Dear Clara,

Without damping, the reflectance of a transparent conductor in air carries two frequencies: the screened plasma frequency, where the permittivity passes through zero, and the reflectance minimum, where it passes through one. The seven problems below derive both, add the effect of damping, and end with numbers for a model of In$_2$O$_3$:H.

**Premises and conventions.** I use SI units, with $e>0$ and fields that vary as $e^{-i\omega t}$, so that absorption means a positive imaginary part of the relative permittivity $\varepsilon$. The conductor is a flat, homogeneous, isotropic, nonmagnetic half-space. Light arrives at normal incidence from air, whose index is set to 1. The $n$ electrons per volume share one effective mass $m^*$ and one frequency-independent damping rate $\gamma$. The bound charges contribute a real constant $\varepsilon_\infty>1$.

## Problem 1: the permittivity

Find $\varepsilon(\omega)$ from the equation of motion of the electrons, and relate $\gamma$ to the dc mobility $\mu$.

**Solution.** The mean velocity obeys

$$m^*\dot v=-m^*\gamma v-eE .$$

With $\dot v=-i\omega v$ this gives $v=-eE/[m^*(\gamma-i\omega)]$. The current density $j=-nev$ then defines the conductivity

$$\sigma(\omega)=\frac{ne^2}{m^*(\gamma-i\omega)} .$$

In Ampère's law the free current $\sigma E$ and the displacement current $-i\omega\varepsilon_0\varepsilon_\infty E$ of the vacuum and the bound charges add up to $-i\omega\varepsilon_0\varepsilon E$. Hence $\varepsilon=\varepsilon_\infty+i\sigma/(\varepsilon_0\omega)$. Since $\gamma-i\omega=-i(\omega+i\gamma)$,

$$\varepsilon(\omega)=\varepsilon_\infty\left[1-\frac{\omega_p^2}{\omega^2+i\gamma\omega}\right],\qquad \omega_p=\sqrt{\frac{ne^2}{\varepsilon_0\varepsilon_\infty m^*}} .$$

The factor $\varepsilon_\infty$ in $\omega_p$ is the screening by the bound charges. At $\omega=0$ the speed per field is $\mu=e/(m^*\gamma)$, so $\gamma=e/(m^*\mu)$.

With $x=\omega/\omega_p$ and $g=\gamma/\omega_p$, the real and imaginary parts are

$$\varepsilon_1=\varepsilon_\infty\left(1-\frac{1}{x^2+g^2}\right),\qquad \varepsilon_2=\frac{\varepsilon_\infty g}{x(x^2+g^2)} .$$

## Problem 2: the two crossings

For $\gamma=0$, find where $\varepsilon=0$ and where $\varepsilon=1$. What becomes of the first crossing when $0<g<1$?

**Solution.** Without damping $\varepsilon=\varepsilon_\infty(1-1/x^2)$, which rises with $x$. It vanishes at $x=1$, that is, at $\omega_p$. Setting it equal to one gives $1/x^2=(\varepsilon_\infty-1)/\varepsilon_\infty$, so the second crossing lies at

$$\omega_0=\omega_p x_0,\qquad x_0=\sqrt{\frac{\varepsilon_\infty}{\varepsilon_\infty-1}} .$$

Inserting $\omega_p$ cancels one factor $\varepsilon_\infty$:

$$\omega_0^2=\frac{ne^2}{\varepsilon_0(\varepsilon_\infty-1)m^*} .$$

The second crossing lies above the first because $x_0>1$. At $\omega_0$ the negative polarization of the free electrons cancels the positive polarization of the bound charges, which is proportional to $\varepsilon_\infty-1$.

With damping, the real part vanishes at $x=\sqrt{1-g^2}$. The imaginary part there equals $\varepsilon_\infty g/\sqrt{1-g^2}$, so the complex permittivity itself does not vanish at any real frequency.

## Problem 3: the undamped reflectance

Find the reflectance $R(\omega)$ for $\gamma=0$, and show that it has a single zero, at $\omega_0$.

**Solution.** Let $N=\sqrt\varepsilon$ be the complex index, taken with nonnegative real and imaginary parts. Continuity of the tangential electric and magnetic fields requires $1+r=t$ and $1-r=Nt$, where $r$ and $t$ are the field amplitudes of the reflected and transmitted waves. Therefore

$$r=\frac{1-N}{1+N},\qquad R=|r|^2 .$$

For $\omega<\omega_p$ the permittivity is negative and $N=i\kappa$ with $\kappa>0$. Then $|1-i\kappa|=|1+i\kappa|$ and $R=1$.

For $\omega>\omega_p$ the index is real and grows from 0 towards $\sqrt{\varepsilon_\infty}$. Because $dr/dN=-2/(1+N)^2<0$, the amplitude $r$ falls steadily from 1 and changes sign once, at $N=1$. The reflectance thus drops from 1 at $\omega_p$ to 0 at $\omega_0$, and then rises towards

$$R_\infty=\left(\frac{\sqrt{\varepsilon_\infty}-1}{\sqrt{\varepsilon_\infty}+1}\right)^2 .$$

Just above $\omega_p$ the index is $N\approx\sqrt{2\varepsilon_\infty(x-1)}$, and $1-R\approx4N$ gives

$$1-R\approx4\sqrt{2\varepsilon_\infty(x-1)} .$$

The slope of $R$ diverges as $x\to1$ from above. This is the plasma edge in the undamped model.

## Problem 4: damping at the edge

Find $R$ at $\omega_p$ to leading order in small $g$.

**Solution.** At $x=1$ the permittivity is

$$\varepsilon(\omega_p)=\varepsilon_\infty\frac{ig}{1+ig}\approx i\varepsilon_\infty g ,$$

so $N\approx\sqrt{\varepsilon_\infty g}\,e^{i\pi/4}$. The identity $|1+N|^2-|1-N|^2=4\,\mathrm{Re}\,N$ turns the reflectance into

$$1-R=\frac{4\,\mathrm{Re}\,N}{|1+N|^2} .$$

For small $|N|$ the denominator tends to one, and

$$1-R(\omega_p)\approx\sqrt{8\varepsilon_\infty g} .$$

The loss of reflectance at the edge grows as the square root of the damping. The expansion requires $\sqrt{\varepsilon_\infty g}\ll1$, which is a stronger demand than $g\ll1$ because $\varepsilon_\infty>1$.

## Problem 5: damping at the minimum

For $g>0$ the zero of $R$ becomes a minimum. Find its depth and its position to order $g^2$ at fixed $\varepsilon_\infty$.

**Solution.** A zero of $R$ would need $\varepsilon=1$, but $\varepsilon_2>0$ at every positive frequency. Write $\varepsilon=1+u+iv$ with $u=\varepsilon_1-1$ and $v=\varepsilon_2$. For small $\delta=u+iv$ the amplitude is

$$r=-\frac{\delta}{4}\left(1-\frac{\delta}{2}+O(\delta^2)\right),$$

and its squared modulus gives

$$16R=(u^2+v^2)(1-u)+O(|\delta|^4) .$$

I follow the minimum that grows out of the zero at $x_0$. There $v$ is of order $g$. Setting the derivative with respect to $x$ to zero and keeping order $g^2$ leaves

$$2uu'+2vv'-v^2u'=0\quad\Rightarrow\quad u=\frac{v^2}{2}-\frac{vv'}{u'} .$$

So $u$ is of order $g^2$, and so is $x-x_0$. To leading order $v=\varepsilon_\infty g/x_0^3$, $v'=-3\varepsilon_\infty g/x_0^4$ and $u'=2\varepsilon_\infty/x_0^3$. The condition becomes

$$u=\frac{\varepsilon_\infty^2g^2}{2x_0^6}+\frac{3\varepsilon_\infty g^2}{2x_0^4} .$$

Expanding $\varepsilon_1-1$ directly gives

$$u=\frac{2\varepsilon_\infty}{x_0^3}(x-x_0)+\frac{\varepsilon_\infty g^2}{x_0^4} .$$

Equating the two expressions and using $\varepsilon_\infty/x_0^2=\varepsilon_\infty-1$,

$$x-x_0=\frac{g^2}{4x_0}\left(\frac{\varepsilon_\infty}{x_0^2}+1\right)=\frac{\varepsilon_\infty g^2}{4x_0} .$$

The minimum therefore lies at

$$\omega_m\approx\omega_0\left[1+\frac{\varepsilon_\infty-1}{4}\,\frac{\gamma^2}{\omega_p^2}\right].$$

Its depth follows from $16R\approx v^2$ and $x_0^6=\varepsilon_\infty^3/(\varepsilon_\infty-1)^3$:

$$R_m\approx\frac{(\varepsilon_\infty-1)^3}{16\,\varepsilon_\infty}\,\frac{\gamma^2}{\omega_p^2} .$$

Damping thus moves the minimum to higher frequency and fills it in, both in proportion to $\gamma^2$. At the edge, by contrast, the change goes as $\gamma^{1/2}$. For sufficiently small $g$ the minimum is the less disturbed of your two markers.

## Problem 6: from the minimum back to the carriers

You read $\omega_m$ from a spectrum and know $\varepsilon_\infty$ and $\gamma$. Find $n/m^*$, and find the error made if the minimum is taken for the plasma frequency.

**Solution.** Squaring the position found in Problem 5 and keeping order $\gamma^2$,

$$\omega_m^2\approx\omega_0^2+\frac{\varepsilon_\infty-1}{2}\,\frac{\omega_0^2}{\omega_p^2}\,\gamma^2=\omega_0^2+\frac{\varepsilon_\infty\gamma^2}{2} .$$

With $\omega_0^2$ from Problem 2 this inverts to

$$\frac{n}{m^*}\approx\frac{\varepsilon_0(\varepsilon_\infty-1)}{e^2}\left(\omega_m^2-\frac{\varepsilon_\infty\gamma^2}{2}\right).$$

The position of the minimum yields the ratio $n/m^*$. A separate value of $m^*$ is needed to obtain $n$.

If you insert the minimum into the formula for $\omega_p$, you use $\varepsilon_\infty$ where $\varepsilon_\infty-1$ belongs. Without damping the resulting $n/m^*$ is too large by the factor $\varepsilon_\infty/(\varepsilon_\infty-1)$.

## Problem 7: a model of In$_2$O$_3$:H

Apply the results to hydrogen-doped indium oxide with an electron density of 2 × 10²⁰ cm$^{-3}$. The model assumes $\varepsilon_\infty=$ 4, $m^*=$ 0.2 $m_e$ and $\mu=$ 100 cm$^2$ V$^{-1}$ s$^{-1}$. Find the plasma frequency, the minimum and its depth, and test the inversion of Problem 6.

**Solution.** The screened plasma frequency is $\omega_p=$ 8.92 × 10¹⁴ s$^{-1}$. The mobility gives $\gamma=$ 8.79 × 10¹³ s$^{-1}$, hence $g=$ 0.0986. The ratio of the two crossings is $x_0=$ 1.15.

The table lists photon energy, vacuum wavelength $2\pi c/\omega$ and reflectance. The reflectance comes from the full damped permittivity, and $\omega_m$ from a numerical search for the zero of $dR/d\omega$.

| Frequency | Energy (eV) | Wavelength (µm) | $R$ (%) |
|---|---|---|---|
| $\omega_p$ | 0.587 | 2.11 | 20.0 |
| $\omega_0$ | 0.678 | 1.83 | 0.389 |
| $\omega_m$ | 0.683 | 1.82 | 0.380 |

*The edge.* The expression $\sqrt{8\varepsilon_\infty g}$ equals 1.78 here. A value above one cannot be a loss of reflectance, so this model lies outside the small-damping range of Problem 4, and the full formula has to supply the first row. The undamped value $R=1$ at $\omega_p$ is correspondingly no guide to this spectrum.

Reflectance is plotted below against photon energy, with the damping set by $\mu=$ 100 cm$^2$ V$^{-1}$ s$^{-1}$ and without damping, both for $n=$ 2 × 10²⁰ cm$^{-3}$, $\varepsilon_\infty=$ 4 and $m^*=$ 0.2 $m_e$. The undamped curve drops from total reflection at $\omega_p$ to zero at $\omega_0$. Damping turns this sharp edge into a gradual fall that begins well below $\omega_p$, while the minimum stays close to $\omega_0$.

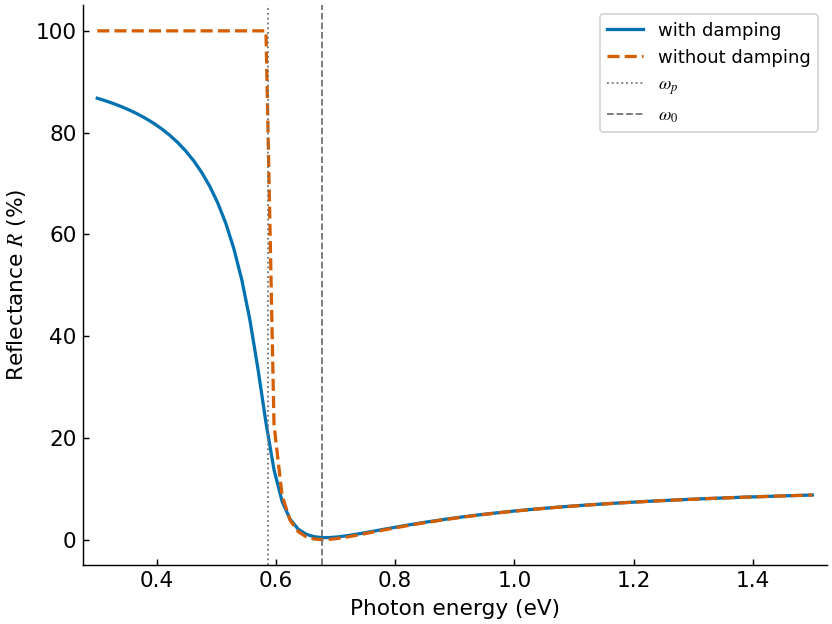

*The minimum.* The closed forms of Problem 5 predict a depth of 0.410 % and a shift of 0.729 % above $\omega_0$. The numerical search gives 0.380 % and 0.680 %. At high frequency the reflectance of the model tends to $R_\infty=$ 11.1 %.

*The inversion.* Suppose your spectrum were the one of this model, with its minimum at 1.82 µm. With the assumed mass, three readings of that minimum give three densities:

- Taken for the plasma frequency, it gives 2.70 × 10²⁰ cm$^{-3}$.
- Taken for $\omega_0$, without the damping term, it gives 2.027 × 10²⁰ cm$^{-3}$.
- With the damping term of Problem 6, it gives 1.998 × 10²⁰ cm$^{-3}$.

The third reading lies closest to the density put in. These numbers belong to the model and its assumed parameters.

Yours,
Henrik